# Energy cumulants from the heat capacity: limits and scaling for a two-level defect

## 1. Cumulants as temperature derivatives

**Premises.** The system is in canonical equilibrium at $T>0$, with $\beta=1/kT$ and $k$ Boltzmann's constant. Volume, particle number and external fields are fixed. The levels $E_i$ do not depend on $T$. The sum $Z=\sum_i e^{-\beta E_i}$ converges in an open interval around $\beta$. Write $C\equiv C_V=d\langle E\rangle/dT$; primes denote $T$-derivatives.

The cumulants $\kappa_n$ are the coefficients of $s^n/n!$ in

$$\ln\langle e^{sE}\rangle=\ln Z(\beta-s)-\ln Z(\beta).$$

Expanding in $s$,

$$\kappa_n=\left(-\frac{\partial}{\partial\beta}\right)^n\ln Z. \tag{1}$$

With $\delta E=E-\langle E\rangle$, the first four are $\kappa_1=\langle E\rangle$, $\kappa_2=\langle\delta E^2\rangle$, $\kappa_3=\langle\delta E^3\rangle$ and $\kappa_4=\langle\delta E^4\rangle-3\kappa_2^2$. A shift of the energy zero adds a term linear in $\beta$ to $\ln Z$ and leaves every $\kappa_n$ with $n\ge2$ unchanged.

Since $-\partial_\beta=kT^2\partial_T$, equation (1) gives the recursion $\kappa_{n+1}=kT^2\kappa_n'$. Starting from $\kappa_1'=C$,

$$\begin{aligned}\kappa_2&=kT^2C,\\ \kappa_3&=k^2T^3\,(2C+TC'),\\ \kappa_4&=k^3T^4\,(6C+6TC'+T^2C'').\end{aligned} \tag{2}$$

A variance is non-negative, so $C\ge0$. If the spectrum has at least two distinct energies, $C>0$; this is assumed from here on.

## 2. Dimensional analysis

$\kappa_n$ has the dimension of energy to the power $n$. Define the pure numbers and the operator

$$q_n=\frac{\kappa_n}{(kT)^n},\qquad c=\frac Ck,\qquad D=T\frac{d}{dT},\qquad a=D\ln c.$$

The recursion becomes $q_{n+1}=(D+n)\,q_n$ with $q_2=c$, so for $n\ge3$

$$q_n=(D+2)(D+3)\cdots(D+n-1)\,c. \tag{3}$$

The skewness $\gamma_1$ and the excess kurtosis $\gamma_2$ follow from $Dc=ac$:

$$\gamma_1=\frac{\kappa_3}{\kappa_2^{3/2}}=\frac{2+a}{\sqrt c},\qquad \gamma_2=\frac{\kappa_4}{\kappa_2^2}=\frac{(2+a)(3+a)+Da}{c}. \tag{4}$$

Consequences:

- The energy distribution has width $kT\sqrt c$.
- The skewness is negative where $C$ falls faster than $T^{-2}$, and positive where $a>-2$.
- A term of $C$ proportional to $T^{-2}$ is annihilated by $D+2$. It contributes to $\kappa_2$ and to no higher cumulant.
- For a power law $c\propto T^a$, the operator $D$ in (3) is replaced by the number $a$.

## 3. One two-level defect

Model a defect in amorphous Al₂O₃ as a particle in a double well with one state per well. The asymmetry is $\Delta$ and the tunnelling energy is $\Delta_0>0$. Both are independent of $T$. The host fixes the temperature, and the coupling energy to the host is set to zero. With Pauli matrices $\sigma_z,\sigma_x$,

$$H=\tfrac12(\Delta\,\sigma_z+\Delta_0\,\sigma_x),\qquad \varepsilon=\sqrt{\Delta^2+\Delta_0^2},$$

where $\varepsilon$ is the level splitting. Its two regimes meet at $|\Delta|=\Delta_0$:

- For $|\Delta|\ll\Delta_0$, $\varepsilon\simeq\Delta_0\,(1+\Delta^2/2\Delta_0^2)$.
- For $|\Delta|\gg\Delta_0$, $\varepsilon\simeq|\Delta|\,(1+\Delta_0^2/2\Delta^2)$.

Put the energy zero at the lower level. Then $Z=1+e^{-x}$ with $x=\varepsilon/kT$: the three energies $\Delta$, $\Delta_0$ and $kT$ enter $q_n$ through a single ratio. The upper level has occupation $p=1/(e^x+1)$. Equation (1) gives

$$\kappa_n=\varepsilon^nf_n(x),\qquad f_n=\left(-\frac{d}{dx}\right)^n\ln(1+e^{-x}). \tag{5}$$

Using $dp/dx=-p(1-p)$,

$$f_2=p(1-p)=\frac{1}{4\cosh^2(x/2)},\qquad f_3=f_2\tanh\frac x2,\qquad f_4=f_2\,(1-6f_2).$$

The heat capacity is $c=x^2f_2$. With $D=-x\,d/dx$,

$$c=\frac{x^2}{4\cosh^2(x/2)},\qquad a=x\tanh\frac x2-2. \tag{6}$$

Inserting (6) in (4),

$$\gamma_1=2\sinh\frac x2,\qquad \gamma_2=2\cosh x-4=\gamma_1^2-2. \tag{7}$$

These equal $f_3/f_2^{3/2}$ and $f_4/f_2^2$, as (5) requires. Since $\gamma_1$ and $\gamma_2$ cannot vanish together, the distribution is Gaussian at no temperature.

## 4. Hot and cold limits

For $x\ll1$, expand in powers of $x$. For $x\gg1$, expand the logarithm in (5) in powers of $e^{-x}$:

$$f_n=\sum_{m=1}^\infty(-1)^{m+1}m^{n-1}e^{-mx}=e^{-x}\left(1-2^{n-1}e^{-x}+\dots\right). \tag{8}$$

The series converges for $x>0$. Leading terms and first corrections:

| Quantity | Hot, $x\ll1$ | Cold, $x\gg1$ |
|---|---|---|
| $\kappa_2/\varepsilon^2$ | $\frac14(1-x^2/4)$ | $e^{-x}(1-2e^{-x})$ |
| $\kappa_3/\varepsilon^3$ | $\frac x8(1-x^2/3)$ | $e^{-x}(1-4e^{-x})$ |
| $c$ | $\frac{x^2}{4}(1-x^2/4)$ | $x^2e^{-x}(1-2e^{-x})$ |
| $a$ | $-2+x^2/2$ | $x-2-2xe^{-x}$ |
| $\gamma_1$ | $x(1+x^2/24)$ | $e^{x/2}(1-e^{-x})$ |
| $\gamma_2$ | $-2+x^2$ | $e^x(1-4e^{-x})$ |

**Hot.** The two levels become equally likely and the width saturates at $\varepsilon/2$. The leading term of $C$ is proportional to $T^{-2}$ and drops out of $\kappa_3$. The leading skewness comes from the $T^{-4}$ term.

**Cold.** Each cumulant tends to $\varepsilon^ne^{-x}$, the value for a Poisson count of rare excitations of energy $\varepsilon$. By (8), the correction at order $n$ is small when $e^x\gg2^{n-1}$. Higher cumulants therefore reach this limit at lower temperatures.

### Crossovers

Take the assumed values $\Delta$ = 0.04 meV and $\Delta_0$ = 0.03 meV. All numbers below belong to the model. The splitting is $\varepsilon$ = 0.0500 meV, and $\varepsilon/k$ = 0.580 K.

| Crossover | Condition | $x$ | $T$ (K) |
|---|---|---|---|
| Unit skewness | $\sinh(x/2)=1/2$ | 0.962 | 0.603 |
| Maximum of $\kappa_3$ | $\cosh x=2$ | 1.32 | 0.441 |
| Maximum of $C$ | $x\tanh(x/2)=2$ | 2.40 | 0.242 |

The second row follows from $\kappa_4=kT^2\kappa_3'$: the third cumulant peaks where the fourth changes sign. There $f_2=1/6$ and $\kappa_3=\varepsilon^3/(6\sqrt3)$.

The third row is the Schottky peak, $a=0$. There $c$ = 0.439, and (4) gives $\gamma_1=2/\sqrt c$ = 3.02.

Choose a tolerance $\eta$ = 0.1. The first relative correction to $c$ is below $\eta$ on the hot side for $x<2\sqrt\eta$, that is, above 0.917 K. On the cold side the condition is $x>\ln(2/\eta)$, that is, below 0.194 K. All three crossovers lie between these two temperatures.

Where does the skewness of one defect pass from its cold form to its hot form? The plot shows $\gamma_1$ from (7) against $T$ at fixed $\varepsilon$ = 0.0500 meV, together with the leading terms $e^{x/2}$ and $x$. The exact curve approaches the exponential below the Schottky peak at 0.242 K and is already close to the hot form $x\propto1/T$ at unit skewness, 0.603 K, so the regime changes between these two marked temperatures.

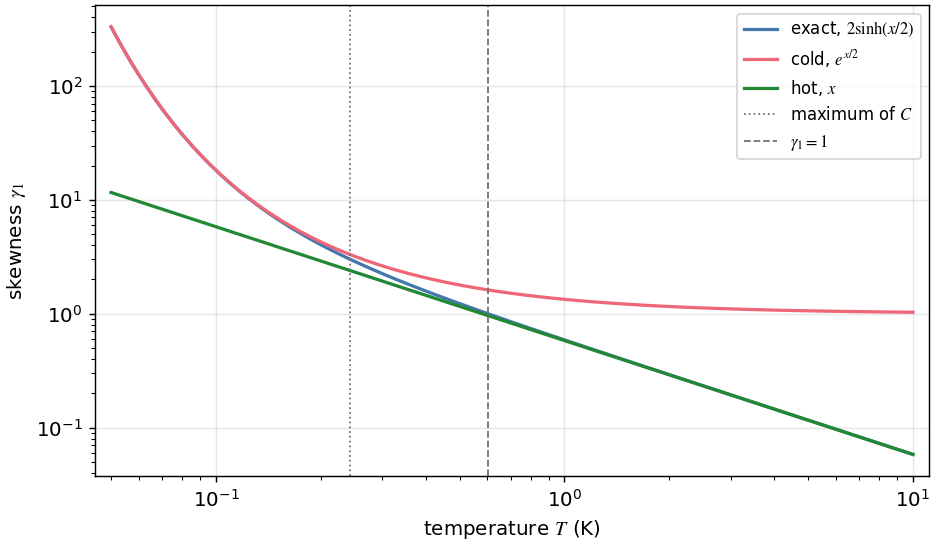

Values from (6) and (7):

| $T$ (K) | $x$ | $p$ | $c$ | $\gamma_1$ | $\gamma_2$ |
|---|---|---|---|---|---|
| 0.05 | 11.6 | 9.12 × 10⁻⁶ | 0.00123 | 331 | 1.10 × 10⁵ |
| 0.2 | 2.90 | 0.0521 | 0.416 | 4.03 | 14.2 |
| 1 | 0.580 | 0.359 | 0.0775 | 0.588 | −1.65 |
| 4 | 0.145 | 0.464 | 0.00523 | 0.145 | −1.98 |

## 5. Scaling with the number of defects

For independent, distinguishable subsystems $Z$ factorises, so $\ln Z$ and all cumulants add. For $N$ defects of equal splitting, $\kappa_n=N\varepsilon^nf_n$ is extensive, and $\kappa_n/\kappa_2^{n/2}\propto N^{1-n/2}$. In particular,

$$\gamma_1=\frac{2\sinh(x/2)}{\sqrt N},\qquad \gamma_2=\frac{2\cosh x-4}{N}. \tag{9}$$

At fixed $T$ and $N\to\infty$, every standardised cumulant beyond the second vanishes: the distribution tends to a Gaussian.

The premise of independence cannot be dropped. If the $N$ defects are locked so that all occupy the same level, the spectrum is $\{0,N\varepsilon\}$. Then (7) gives $\gamma_1=2\sinh(Nx/2)$, which grows with $N$.

**Size needed.** By (9), $\gamma_1\le\eta$ requires $N\ge4\sinh^2(x/2)/\eta^2$, and $|\gamma_2|\le\eta$ requires $N\ge|2\cosh x-4|/\eta$.

- At 4 K the two bounds are 2.11 and 19.8. The kurtosis sets the size.
- At 0.05 K they are 1.10 × 10⁷ and 1.10 × 10⁶. The skewness sets the size.

**Crossover.** The skewness equals one at $2\cosh x_N=N+2$. For large $N$,

$$x_N=2\,\mathrm{arsinh}\frac{\sqrt N}{2}=\ln N+\frac2N+\dots$$

The crossover temperature $\varepsilon/kx_N$ falls as $1/\ln N$. It is 0.0630 K for $N$ = 10⁴ and 0.0315 K for $N$ = 10⁸.

**Order of limits.** Taking $N\to\infty$ first gives $\gamma_1\to0$. Taking $T\to0$ first gives $\gamma_1\to\infty$. Taking both at fixed $\lambda=Ne^{-x}$ gives $\kappa_n\to\lambda\varepsilon^n$ by (8). This is a Poisson distribution with $\gamma_1=\lambda^{-1/2}$. In the cold regime the expansion parameter is thus the inverse of the mean number of excited defects.

## 6. A spread of splittings

Model the amorphous oxide as a volume $V$ of independent defects. Their splittings are fixed in each sample and drawn as a Poisson process on $0<\varepsilon<\varepsilon_m$, with constant density $P$ per volume and energy. Two pure numbers describe the sample:

$$M=PVkT,\qquad y=\frac{\varepsilon_m}{kT}.$$

The mean number of defects is $N=My$. Averaging the sum of (5) over samples,

$$q_n=M\int_0^y x^nf_n(x)\,dx. \tag{10}$$

Equation (3) is linear in $c$, so it holds for these averages. Below, $\gamma_1$ and $\gamma_2$ are formed from the averaged cumulants.

**Cold, $y\gg1$.** Integrate (8) term by term from zero to infinity, using $\sum_m(-1)^{m+1}/m^2=\pi^2/12$. Subtract the tail beyond $y$, where $f_n\simeq e^{-x}$:

$$q_n\simeq M\left[\frac{\pi^2}{12}\,n!-\Gamma(n+1,y)\right].$$

The upper incomplete gamma function $\Gamma(n+1,y)$ behaves as $y^ne^{-y}$ at large $y$. To leading order,

$$c=\frac{\pi^2}{6}M,\qquad a=1,\qquad \gamma_1=\frac{3}{\sqrt c},\qquad \gamma_2=\frac{12}{c}. \tag{11}$$

The exponential growth of (7) on cooling is replaced by $\gamma_1\propto(VT)^{-1/2}$.

**Hot, $y\ll1$.** Insert the hot expansions in (10):

$$c\simeq\frac{Ny^2}{12}\left(1-\frac{3y^2}{20}\right),\qquad q_3\simeq\frac{Ny^4}{40}\left(1-\frac{5y^2}{21}\right),$$

$$\gamma_1\simeq\frac{3\sqrt3}{5}\,\frac{y}{\sqrt N}\left(1-\frac{11y^2}{840}\right).$$

The leading hot and cold forms of $c$ cross at $y=(2\pi^2)^{1/3}$ = 2.70.

**Small and large $M$, at $y\gg1$.** By Campbell's theorem for a Poisson process, the variance of $c$ between samples is $MJ$, where $J=\int_0^\infty x^4f_2^2\,dx$ = 0.498. The relative scatter is $(6/\pi^2)\sqrt{J/M}$.

For $M\gg1$ the scatter is small and (11) describes a single sample. For $M\ll1$ the scatter exceeds the mean, and the cumulants of a sample must be summed from (5) over its own defects. The crossovers $M=1$ and $\gamma_1=1$ lie at

$$T_s=\frac{1}{kPV},\qquad T_\gamma=\frac{54}{\pi^2}\,T_s.$$

**Numbers.** Assume $P$ = 10²⁰ eV⁻¹ cm⁻³, $\varepsilon_m$ = 10 meV, and a square film of thickness 2 nm and side 1000 nm.

- The film holds $N$ = 2000 defects on average. The hot and cold forms cross at 42.9 K.
- $T_s$ = 0.0580 K and $T_\gamma$ = 0.317 K.
- At 1 K, $y$ = 116 and $M$ = 17.2. Then $c$ = 28.3, $\gamma_1$ = 0.563 and $\gamma_2$ = 0.423, with a relative scatter in $c$ of 0.103.
- An assumed side of 100 nm raises $T_s$ to 5.80 K, where $y$ = 20. Well below this temperature the smaller film is in the regime of individual defects.

## 7. Crossover to the phonons of the host

Add three harmonic acoustic branches, independent of the defects, with a common speed $v$ and no frequency cutoff. Take $y\gg1$ and $M\gg1$. Take a bulk piece with all sides much longer than $\hbar v/kT$, and replace the mode sum by an integral. Without the zero-point energy,

$$\ln Z_{\rm ph}=-\frac{3V}{2\pi^2}\left(\frac{kT}{\hbar v}\right)^3\int_0^\infty w^2\ln(1-e^{-w})\,dw=\frac{\pi^2V}{30}\left(\frac{kT}{\hbar v}\right)^3.$$

Since $\ln Z_{\rm ph}\propto\beta^{-3}$, equation (1) gives $q_n^{\rm ph}=\tfrac12(n+2)!\,\ln Z_{\rm ph}$. Hence $c_{\rm ph}=12\ln Z_{\rm ph}$ and $a=3$. Dividing by the defect part $q_n^{\rm d}=\pi^2n!\,M/12$,

$$\frac{\kappa_n^{\rm ph}}{\kappa_n^{\rm d}}=\left(\frac{T}{\Theta_n}\right)^2,\qquad k\Theta_n=\sqrt{\frac{5P(\hbar v)^3}{(n+1)(n+2)}}.$$

The crossover $\Theta_n$ is independent of $V$ and falls with $n$. On warming, the phonons take over the higher cumulants first.

For an assumed $v$ = 6000 m/s, $\Theta_2$ = 0.588 K, $\Theta_3$ = 0.455 K and $\Theta_4$ = 0.372 K. At $\Theta_4$ the length $\hbar v/kT$ is 123 nm, so these values require a piece much thicker than the film of Section 6.

Let $r=(T/\Theta_2)^2=c_{\rm ph}/c_{\rm d}$, with $c_{\rm d}$ the heat capacity in (11). Then $q_2=c_{\rm d}(1+r)$ and $q_3=c_{\rm d}(3+5r)$, and the skewness of the total energy is

$$\gamma_1=\frac{3+5r}{\sqrt{c_{\rm d}}\,(1+r)^{3/2}}.$$

- For $r\ll1$, $\gamma_1\simeq3c_{\rm d}^{-1/2}\,(1+r/6)$, with leading scaling $V^{-1/2}T^{-1/2}$.
- For $r\gg1$, $\gamma_1\simeq5c_{\rm ph}^{-1/2}\,[1-9/(10r)]$, with leading scaling $V^{-1/2}T^{-3/2}$.